Student: The inverse-square law for alloy-limited mobility leaves the tail of the wavefunction in the barrier out of the electrostatics. But that tail is what the alloy scatters, and it sits right behind a sheet of polarisation charge. Why may we leave it out?

Lecturer: Let us keep it and see. Put a thick AlGaN barrier at z < 0 and GaN at z > 0, with the same effective mass m and permittivity ε on both sides and no depletion charge. Assume that all n electrons per unit area occupy one subband, with energy E and real normalised envelope χ(z), in the Hartree approximation. Their potential energy is ΔEc θ(−z) + U(z), where ΔEc is the conduction-band offset, θ the unit step and U the electrostatic part, with U(0) = 0. The interface carries a fixed polarisation charge eσ per unit area, with σ > n, and the field vanishes deep in the GaN. With g = e²/ε, Gauss's law gives

dU/dz = g[n(1 − P(z)) − σθ(−z)],

where P(z) is the integral of χ² from −∞ to z.

Student: And where does the assumption come in?

Lecturer: By Ehrenfest's theorem the mean force in a bound state vanishes, so the push of the step, ΔEc χ(0)², equals the mean of dU/dz. Average using χ² dz = dP, and call the probability in the barrier p = P(0):

ΔEc χ(0)² = g(n/2 − σp).   (1)

Leaving out the tail sets p = 0 here, which drops σp and gives χ(0)² = e²n/(2εΔEc).

Student: How does that become a mobility?

Lecturer: Let each cation site in the barrier, of volume Ω, hold Al with independent probability x, and let Al differ from Ga by a contact potential of strength VₐΩ. For unscreened scattering of a degenerate gas, the golden rule gives the isotropic rate

1/τ = mΩVₐ²x(1 − x)Q/ħ³,

where Q is the integral of χ⁴ over the barrier. So μ = eτ/m is proportional to 1/Q.

The inverse-square law also drops the field in the barrier, treating the barrier as flat. Then χ = χ(0)exp(κz), with ħ²κ²/(2m) = W = ΔEc − E, so p = χ(0)²/(2κ) and Q = χ(0)⁴/(4κ). The uncorrected result is Q₀ = g²n²/(16κΔEc²), and at fixed x and κ the uncorrected mobility μ₀ goes as n⁻². I shall hold W, and hence κ, fixed while restoring σp and the barrier field.

Student: Then I distrust (1). The field in the barrier is set by σ − n. Why does the whole of σ appear?

Lecturer: Split the mean of dU/dz. The tail contributes −g(σ − n)p − gnp²/2. The channel contributes gn(1 − p)²/2, because it holds fewer electrons and they feel a weaker field. In the sum, the terms in np and np² cancel. The term σp thus contains both the force on the tail and the channel's loss of electrons to the tail, and it survives even as σ approaches n. Inserting p = χ(0)²/(2κ) in (1) gives

χ(0)² = gn/[2ΔEc(1 + δ)],   δ = gσ/(2κΔEc).

Student: You have just used a flat-barrier tail to correct for a field.

Lecturer: Count powers of g at fixed κ. The tail's change of shape alters χ(0)² at second order in relative terms, but it alters Q at first order, so we do need it there. The tail's own charge changes dU/dz by at most gnp, which is second order, and I omit it. With u = −κz, the Schrödinger equation in the barrier becomes

d²χ/du² = (1 + λu)χ,   λ = g(σ − n)/(κW).

To first order in λ its decaying solution is

χ = χ(0)exp(−u)[1 − λ(u + u²)/4].

With the normalised weight 4exp(−4u), the means of u and u² are 1/4 and 1/8. Hence Q = χ(0)⁴(1 − 3λ/8)/(4κ), and the first correction is

μ/μ₀ = 1 + 2δ + 3λ/8.   (2)

Both terms raise the mobility: the first lowers the density at the interface, and the second shortens the tail.

Student: By how much?

Lecturer: Take AlₓGa₁₋ₓN/GaN with x = 0.15 and n = 5 × 10¹² cm⁻². For both layers use the static dielectric constant of GaN along c, 10.4, a compiled value (Ioffe Institute). Assume m = 0.2 free-electron masses, ΔEc = 0.3 eV, W = 0.15 eV and σ = 7 × 10¹² cm⁻², so the results belong to this model. Then 1/κ = 1.13 nm, δ = 0.229 and λ = 0.261. The two terms in (2) are 0.46 and 0.098, and μ/μ₀ = 1.56.

Student: That is too large for me to trust first order.

Lecturer: Then solve the linear barrier without expanding, still omitting the tail's own charge. The decaying solution is an Airy function:

y(u) = χ/χ(0) = Ai(ξ(1 + λu))/Ai(ξ),   ξ = λ^(−2/3).

Define I₂ = 2∫y² du and I₄ = 4∫y⁴ du over u > 0. These factors multiply the flat-barrier expressions for p and Q, so (1) gives

μ/μ₀ = (1 + δI₂)²/I₄.   (3)

Numerically I₂ = 0.904 and I₄ = 0.923, so μ/μ₀ = 1.58, which differs from (2) by 1.4 %. The tail holds 6.1 % of the electrons, but (1) weights that share by 2σ/n. This removes 17 % of χ(0)², which Q then squares.

Student: So is the inverse-square law lost?

Lecturer: Define the exponent as a partial derivative, with σ and W held fixed. Then δ does not depend on n, so it changes the prefactor in (2), and the first-order change of exponent comes from λ:

∂ ln μ/∂ ln n = −2 − 3gn/(8κW).

Here that is −2.25. Differentiating (3) numerically gives an exponent of −2.10, so first order overstates the shift. In this model, at fixed W, restoring both σp and the barrier field raises the alloy-limited mobility by more than half, while the exponent so defined moves from −2 by less than a tenth of its value.

Compare the Airy result (3) with the first-order result (2), plotted as μ/μ₀ against n at fixed σ = 7 × 10¹² cm⁻² and W = 0.15 eV, with the other parameters as before. Both lie well above the uncorrected value of 1, and both fall as n approaches σ, because the field in the barrier weakens and the tail lengthens. A pure inverse-square law would be horizontal here, so the gentler slope of (3) shows that the exponent stays closer to −2 than first order suggests.

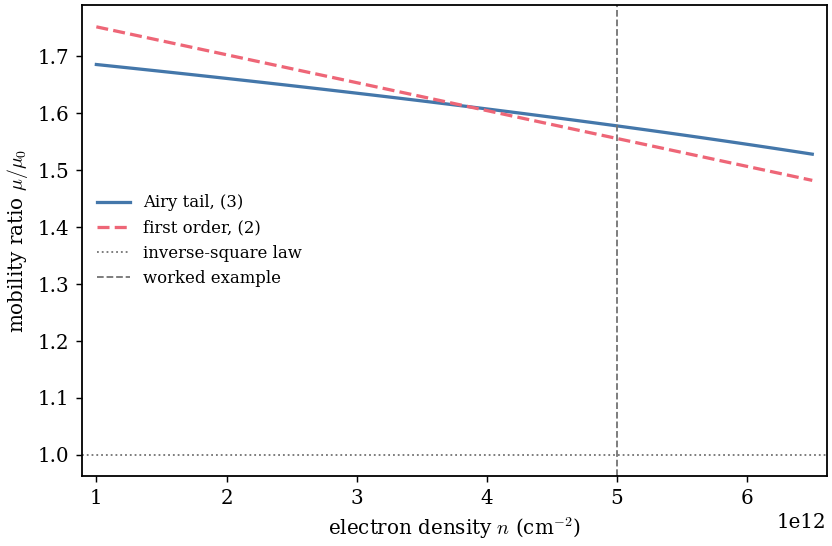

